\section*{Peak temperature under a uniformly heated rectangle}

\textbf{Premises.} The body fills $z\ge 0$ and has constant, isotropic conductivity $k$. A uniform flux $q$ enters through the rectangle $|x|<a/2$, $|y|<b/2$ of the surface $z=0$, so $a$ and $b$ are full side lengths. The rest of the surface is insulated. The state is steady, and $T$ is the rise above the temperature far away. The claim is
\begin{equation}
T_0=\frac{q}{\pi k}\left[a\,\operatorname{asinh}\frac{b}{a}+b\,\operatorname{asinh}\frac{a}{b}\right]
\label{eq:claim}
\end{equation}
at the centre of the rectangle, and this is the highest temperature in the body.

\textbf{Point source.} A power $dP$ entering at one surface point crosses every hemisphere around it, so $-k\,(dT/dr)\,2\pi r^2=dP$. With $T\to0$ far away, $T=dP/(2\pi k r)$. The heat equation is linear for constant $k$, so the contributions $dP=q\,dA$ add:
\begin{equation}
T_0=\frac{q}{2\pi k}\int\frac{dA}{r},
\label{eq:sum}
\end{equation}
where $r$ is the distance from the centre.

\section*{Smallest model: one triangular element}

Take a single heated right triangle with one vertex at the observation point $O$. A leg of length $d$ starts at $O$; the other leg, of length $h$, is perpendicular to it at its far end. In polar coordinates about $O$, $dA/r=dr\,d\theta$, and $r$ runs from 0 to $d/\cos\theta$. The singularity has cancelled. With $u=\tan\theta$,
\begin{equation}
T_\triangle(d,h)=\frac{q}{2\pi k}\int_0^{\arctan(h/d)}\frac{d}{\cos\theta}\,d\theta
=\frac{q\,d}{2\pi k}\int_0^{h/d}\frac{du}{\sqrt{1+u^2}}
=\frac{q\,d}{2\pi k}\operatorname{asinh}\frac{h}{d}.
\label{eq:tri}
\end{equation}

\textbf{Square.} The diagonals and the two midlines cut a square of side $a$ into 8 congruent triangles with $d=h=a/2$. Hence
\begin{equation}
T_0=8\,T_\triangle\!\left(\frac a2,\frac a2\right)=\frac{2qa}{\pi k}\ln(1+\sqrt2)=0.561\,\frac{qa}{k}.
\label{eq:square}
\end{equation}

\textbf{Numbers.} A square test heater of side 100 $\mu$m delivers 1 W into a model diamond plate with an assumed conductivity of 2000 W/(m K). The flux is $q=P/a^2=100$ W/mm$^2$. One element contributes 0.351 K, and eight give $T_0=2.81$ K. The resistance from heater centre to far field is $T_0/P=2.81$ K/W. These temperatures belong to the model, since they rest on the assumed $k$.

\section*{Comparison with the general rectangle}

The same cuts divide a rectangle into 4 triangles with $(d,h)=(a/2,b/2)$ and 4 with $(d,h)=(b/2,a/2)$. Therefore
\begin{equation}
T_0=4\,T_\triangle\!\left(\frac a2,\frac b2\right)+4\,T_\triangle\!\left(\frac b2,\frac a2\right),
\end{equation}
and inserting \eqref{eq:tri} gives \eqref{eq:claim} term by term. Setting $b=a$ returns \eqref{eq:square}.

For comparison, keep the power and the area but change the sides:

\begin{center}
\begin{tabular}{lll}
Sides ($\mu$m) & $q$ (W/mm$^2$) & $T_0$ (K)\\ \hline
100 $\times$ 100 & 100 & 2.81\\
200 $\times$ 50 & 100 & 2.45
\end{tabular}
\end{center}

The elongated heater peaks 12.5 \% lower.

\textbf{The square is the worst rectangle.} Call the bracket in \eqref{eq:claim} $F$. At fixed area $A$, put $a=\sqrt A\,e^{s}$ and $b=\sqrt A\,e^{-s}$. Since $\partial F/\partial a=\operatorname{asinh}(b/a)$ and $\partial F/\partial b=\operatorname{asinh}(a/b)$,
\begin{equation}
\frac{dF}{ds}=a\operatorname{asinh}\frac ba-b\operatorname{asinh}\frac ab=-a\,g(t),\qquad
g(t)=t\operatorname{asinh}\frac1t-\operatorname{asinh}t,\quad t=\frac ba .
\end{equation}
Here $g$ vanishes at $t\to0$ and at $t=1$, while
\begin{equation}
g''(t)=\frac{t^2-1}{t\,(1+t^2)^{3/2}}<0\qquad(0<t<1).
\end{equation}
A concave function with zeros at both ends is positive between them, so $F$ falls as $s$ grows from 0. Exchanging $a$ and $b$ leaves $F$ unchanged, which covers $s<0$. Among rectangles of equal area and flux, the square has the highest peak.

The peak temperature rise $T_0$ is plotted against the side ratio $a/b$ for a fixed power of 1 W, a fixed area of 0.010 mm$^2$ and the assumed conductivity of 2000 W/(m K). The curve is flat near its maximum at the square and falls equally on both sides of it on the logarithmic axis. The second marked ratio, $a/b=4$, is that of the elongated heater in the table.

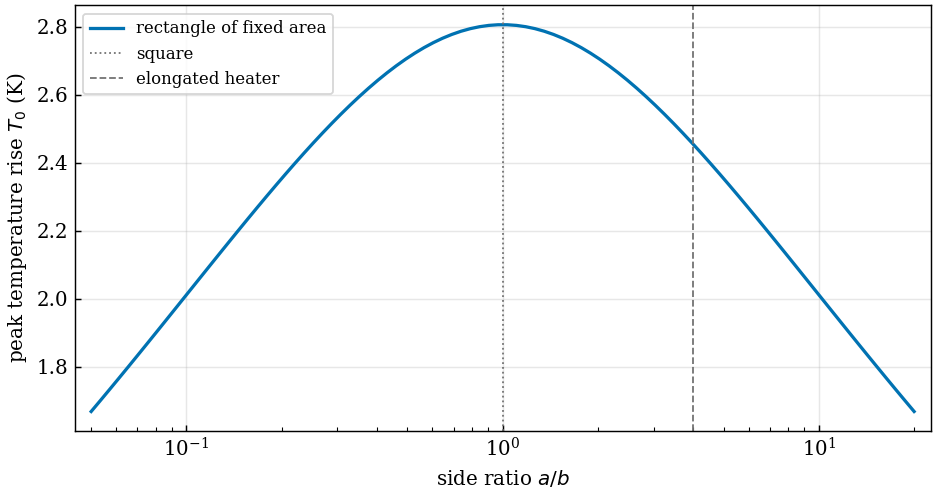

\section*{Why the centre is the peak}

At a point with $z>0$,
\begin{equation}
T(x,y,z)=\frac{q}{2\pi k}\int_{-b/2}^{b/2}\!dy'\int_{-a/2}^{a/2}\!\frac{dx'}{\sqrt{(x-x')^2+w^2}},\qquad w^2=(y-y')^2+z^2 .
\end{equation}
Differentiating with respect to $x$ leaves the end points of the inner integral:
\begin{equation}
\frac{\partial T}{\partial x}=\frac{q}{2\pi k}\int_{-b/2}^{b/2}\!dy'\left[\frac{1}{\sqrt{(x+a/2)^2+w^2}}-\frac{1}{\sqrt{(x-a/2)^2+w^2}}\right].
\end{equation}
For $x>0$ the first distance is the larger one, so $\partial T/\partial x<0$. By symmetry $T$ also falls towards negative $x$, and the same holds along $y$. At each depth the maximum thus lies on the axis $x=y=0$. On that axis every contribution decreases with $z$. Hence $T(x,y,z)\le T(0,0,z)\le T_0$, and continuity extends the bound to the surface.

\section*{Plate of finite thickness}

Let the plate have thickness $H$ and unlimited width, with its bottom face held at $T=0$. Image sources of alternating sign at $z=2nH$, for all integers $n$, satisfy both face conditions. At distance $r$ on the top face, the factor $1/r$ in \eqref{eq:sum} becomes $1/r-D(r)$, with
\begin{equation}
D(r)=2\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{\sqrt{r^2+4n^2H^2}} .
\end{equation}
The terms alternate and shrink steadily to zero, so the sum is positive and smaller than its first term:
\begin{equation}
0<D(r)<\frac{2}{\sqrt{r^2+4H^2}}\le\frac1H .
\end{equation}
Integrating over the heater, the half-space formula overestimates the centre rise by an amount $\delta T$ with
\begin{equation}
0<\delta T<\frac{P}{2\pi kH},\qquad
\frac{\delta T}{T_0}<\frac{a}{4H\ln(1+\sqrt2)}\quad\text{(square)},
\end{equation}
where $T_0$ is the half-space value. For $H=500$ $\mu$m the first bound evaluates to 0.159 K in the model plate. The second evaluates to 5.67 \% and contains neither the power nor the assumed conductivity.